# Second neighbours in Born's two-constant diamond model

## The claim and the assumption

**Convention.** $a$ is the edge of the cubic cell, which holds 8 atoms of mass $M$. Sublattice 1 has an atom at the origin, with neighbours on sublattice 2 at $\tfrac a4\mathbf s$, where

$$\mathbf s=(1,1,1),\ (1,-1,-1),\ (-1,1,-1),\ (-1,-1,1).$$

A first-neighbour bond stores the energy $\tfrac12\,\mathbf d^{T}K_{\mathbf s}\,\mathbf d$, with $\mathbf d$ the relative displacement of its ends and

$$(K_{\mathbf s})_{ii}=\alpha,\qquad (K_{\mathbf s})_{ij}=\beta s_is_j\quad(i\neq j),\qquad 0<\beta<\alpha .$$

**Result with first neighbours alone.**

$$aC_{11}=\alpha,\quad aC_{12}=2\beta-\alpha,\quad aC_{44}=\alpha-\frac{\beta^2}{\alpha}
\;\Rightarrow\; 4C_{11}(C_{11}-C_{44})=(C_{11}+C_{12})^2 .$$

**Assumption examined.** Atoms on the same sublattice exert no forces on each other.

**Replacement.** Each atom is also joined to its twelve second neighbours, at $\tfrac a2(\pm1,\pm1,0)$ and permutations, by unstressed central springs of constant $\kappa$. The crystal stays harmonic and free of initial stress.

## Where it enters

For waves $\mathbf u_{1,2}\,e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, with $\mathbf r$ the true atomic position, the equations of motion are

$$M\omega^2\begin{pmatrix}\mathbf u_1\\ \mathbf u_2\end{pmatrix}=
\begin{pmatrix}4\alpha I+S&-G\\-G^\dagger&4\alpha I+S\end{pmatrix}
\begin{pmatrix}\mathbf u_1\\ \mathbf u_2\end{pmatrix},\qquad
G=\sum_{\mathbf s}K_{\mathbf s}\,e^{ia\mathbf q\cdot\mathbf s/4}.$$

The assumption is $S=0$: the diagonal blocks do not depend on $\mathbf q$.

With the springs, $S=\kappa\sum_{\mathbf r}\hat{\mathbf r}\hat{\mathbf r}^{T}(1-\cos\mathbf q\cdot\mathbf r)$ over the twelve second neighbours. Put $x=aq_x/2$, and likewise $y$, $z$:

$$S_{xx}=2\kappa(2-\cos x\cos y-\cos x\cos z),\qquad S_{xy}=2\kappa\sin x\sin y .$$

The other elements follow by permutation.

## Correction to the elastic constants

**Step 1: expand $G$.** To second order in $q$, $G=4\alpha I+iG^{(1)}-G^{(2)}$ with

- $G^{(1)}_{xx}=0,\quad G^{(1)}_{xy}=a\beta q_z$;
- $G^{(2)}_{xx}=\tfrac18a^2\alpha q^2,\quad G^{(2)}_{xy}=\tfrac14a^2\beta q_xq_y$.

**Step 2: eliminate the internal displacement.** Let $\mathbf v=(\mathbf u_1+\mathbf u_2)/\sqrt2$ and $\mathbf w=(\mathbf u_1-\mathbf u_2)/\sqrt2$. On an acoustic branch $\omega^2$ is of order $q^2$, so to leading order $\mathbf w=iG^{(1)}\mathbf v/(8\alpha)$. Substitution gives

$$M\omega^2\,\mathbf v=\Big[G^{(2)}-\frac{(G^{(1)})^2}{8\alpha}+S\Big]\mathbf v .$$

$S$ starts at order $q^2$. It therefore adds to the acoustic matrix and leaves the internal relaxation unchanged at this order.

**Step 3: match to the continuum.** The density is $\rho=8M/a^3$. The elastic wave equation of a cubic crystal has the diagonal element $C_{11}q_x^2+C_{44}(q_y^2+q_z^2)$ and the off-diagonal element $(C_{12}+C_{44})q_xq_y$. At small $q$,

$$S_{xx}=\tfrac14\kappa a^2(2q_x^2+q_y^2+q_z^2),\qquad S_{xy}=\tfrac12\kappa a^2q_xq_y .$$

Multiplying the matrix of Step 2 by $8/a^3$ and comparing:

$$aC_{11}=\alpha+4\kappa,\qquad aC_{12}=2\beta-\alpha+2\kappa,\qquad aC_{44}=\alpha-\frac{\beta^2}{\alpha}+2\kappa .$$

## Correction to Born's identity

Define

$$B=\frac{4C_{11}(C_{11}-C_{44})}{(C_{11}+C_{12})^2},$$

which equals 1 for $\kappa=0$. Inserting the corrected constants,

$$B-1=\frac{8(\kappa/\alpha)(\alpha-\beta)(\alpha-2\beta)-4\kappa^2}{(2\beta+6\kappa)^2}.$$

To first order in $\kappa$:

$$\boxed{\,B-1\simeq\frac{\kappa}{\alpha}\left[2\left(\frac{\alpha}{\beta}-\frac32\right)^2-\frac12\right]}$$

**Reading the bracket.**

- It vanishes at $\beta=\alpha/2$. There the identity survives to first order although every elastic constant has changed.
- For $\alpha/2\le\beta<\alpha$ it lies between $-\tfrac12$ and 0. To first order $|B-1|$ is then at most $|\kappa|/(2\alpha)$, whereas $C_{11}$ changes by the fraction $4\kappa/\alpha$, at least eight times as much in magnitude.
- Hence, in this range, $B$ close to 1 does not show that $\kappa/\alpha$ is equally close to 0.

## Correction to the phonons

**At $\Gamma$:** $S=0$, so the optical modes keep $M\omega^2=8\alpha$.

**At X**, $\mathbf q=(2\pi/a)(1,0,0)$: the one nonzero element of $G$, up to symmetry, is $G_{yz}=4i\beta$, and $S$ is diagonal with elements $8\kappa,4\kappa,4\kappa$. Therefore

| Modes at X | $M\omega^2$ |
|---|---|
| LA, LO | $4\alpha+8\kappa$ |
| TO | $4(\alpha+\beta)+4\kappa$ |
| TA | $4(\alpha-\beta)+4\kappa$ |

The fractional change of $\omega^2$ is $\kappa/(\alpha-\beta)$ for TA and $2\kappa/\alpha$ for the longitudinal modes. For $\beta>\alpha/2$ the TA change is the larger in magnitude, because the first-neighbour terms partly cancel in $\alpha-\beta$.

## Size in a model of grey tin

The model is a diamond lattice of atoms with $M=$ 118.71 amu. Its other parameters are assumed: $a=$ 6.5 Å, $\alpha=$ 40 N/m, $\beta=$ 28 N/m and $\kappa=$ 2 N/m. The ratios are $\beta/\alpha=$ 0.700 and $\kappa/\alpha=$ 0.0500. The values below belong to this model and are not measured properties of grey tin. Frequencies are $\omega/2\pi$.

| Quantity | $\kappa=0$ | with $\kappa$ | change (%) |
|---|---|---|---|
| $C_{11}$ (GPa) | 61.5 | 73.8 | 20.0 |
| $C_{12}$ (GPa) | 24.6 | 30.8 | 25.0 |
| $C_{44}$ (GPa) | 31.4 | 37.5 | 19.6 |
| $B$ | 1 | 0.980 | −2.01 |
| Optical, $\Gamma$ (THz) | 6.41 | 6.41 | 0 |
| LA, LO at X (THz) | 4.53 | 4.76 | 4.88 |
| TO at X (THz) | 5.91 | 6.00 | 1.46 |
| TA at X (THz) | 2.48 | 2.68 | 8.01 |

- The boxed formula gives $B-1=$ −2.45 %; the full expression gives −2.01 %.
- Each elastic constant changes, as a fraction, by more than five times $|B-1|$.
- Of the frequencies listed, TA at X has the largest fractional change.

The fractional change caused by the springs is plotted against $\beta$ for $B$ and for $C_{11}$, with $\alpha=$ 40 N/m and $\kappa=$ 2 N/m held fixed. The boxed formula for $B-1$ crosses zero at $\beta=\alpha/2$, the full expression at a slightly smaller $\beta$. For larger $\beta$ both stay close to zero, while the change of $C_{11}$ is 20.0 % throughout.

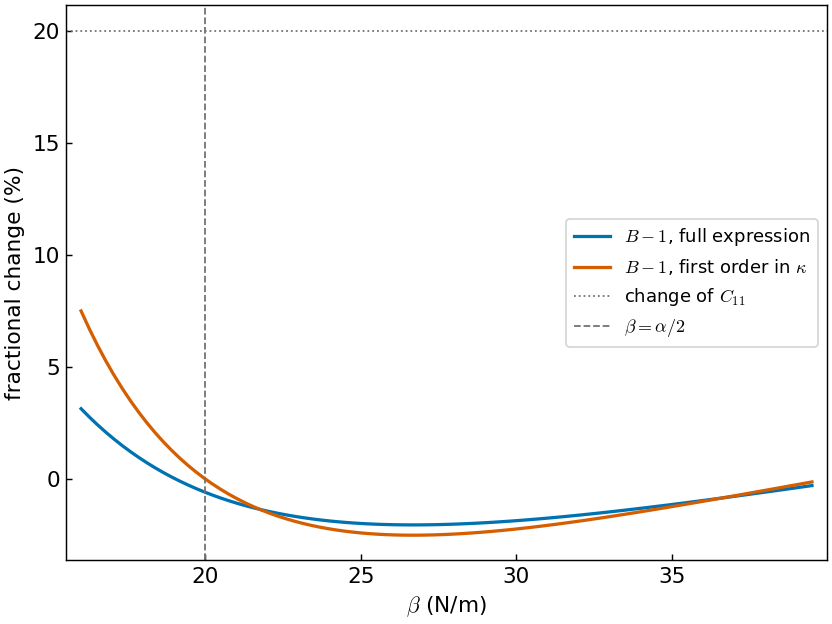

## A test of the assumption that does not depend on $\beta$

The corrected frequencies give

$$M\left[\omega_L^2(X)-\tfrac12\omega_\Gamma^2\right]=8\kappa,\qquad
\frac{2\omega_L^2(X)}{\omega_\Gamma^2}-1=\frac{2\kappa}{\alpha}.$$

In the model the second expression equals 10.0 %. It is independent of $\beta$, so the cancellation that protects $B$ cannot occur in it.

The remaining constants follow from

$$M\omega_\Gamma^2=8\alpha,\qquad M\left[\omega_{TO}^2(X)-\omega_{TA}^2(X)\right]=8\beta .$$

Three constants are thus fixed by frequencies at $\Gamma$ and X, and the elastic constants become predictions of the extended model.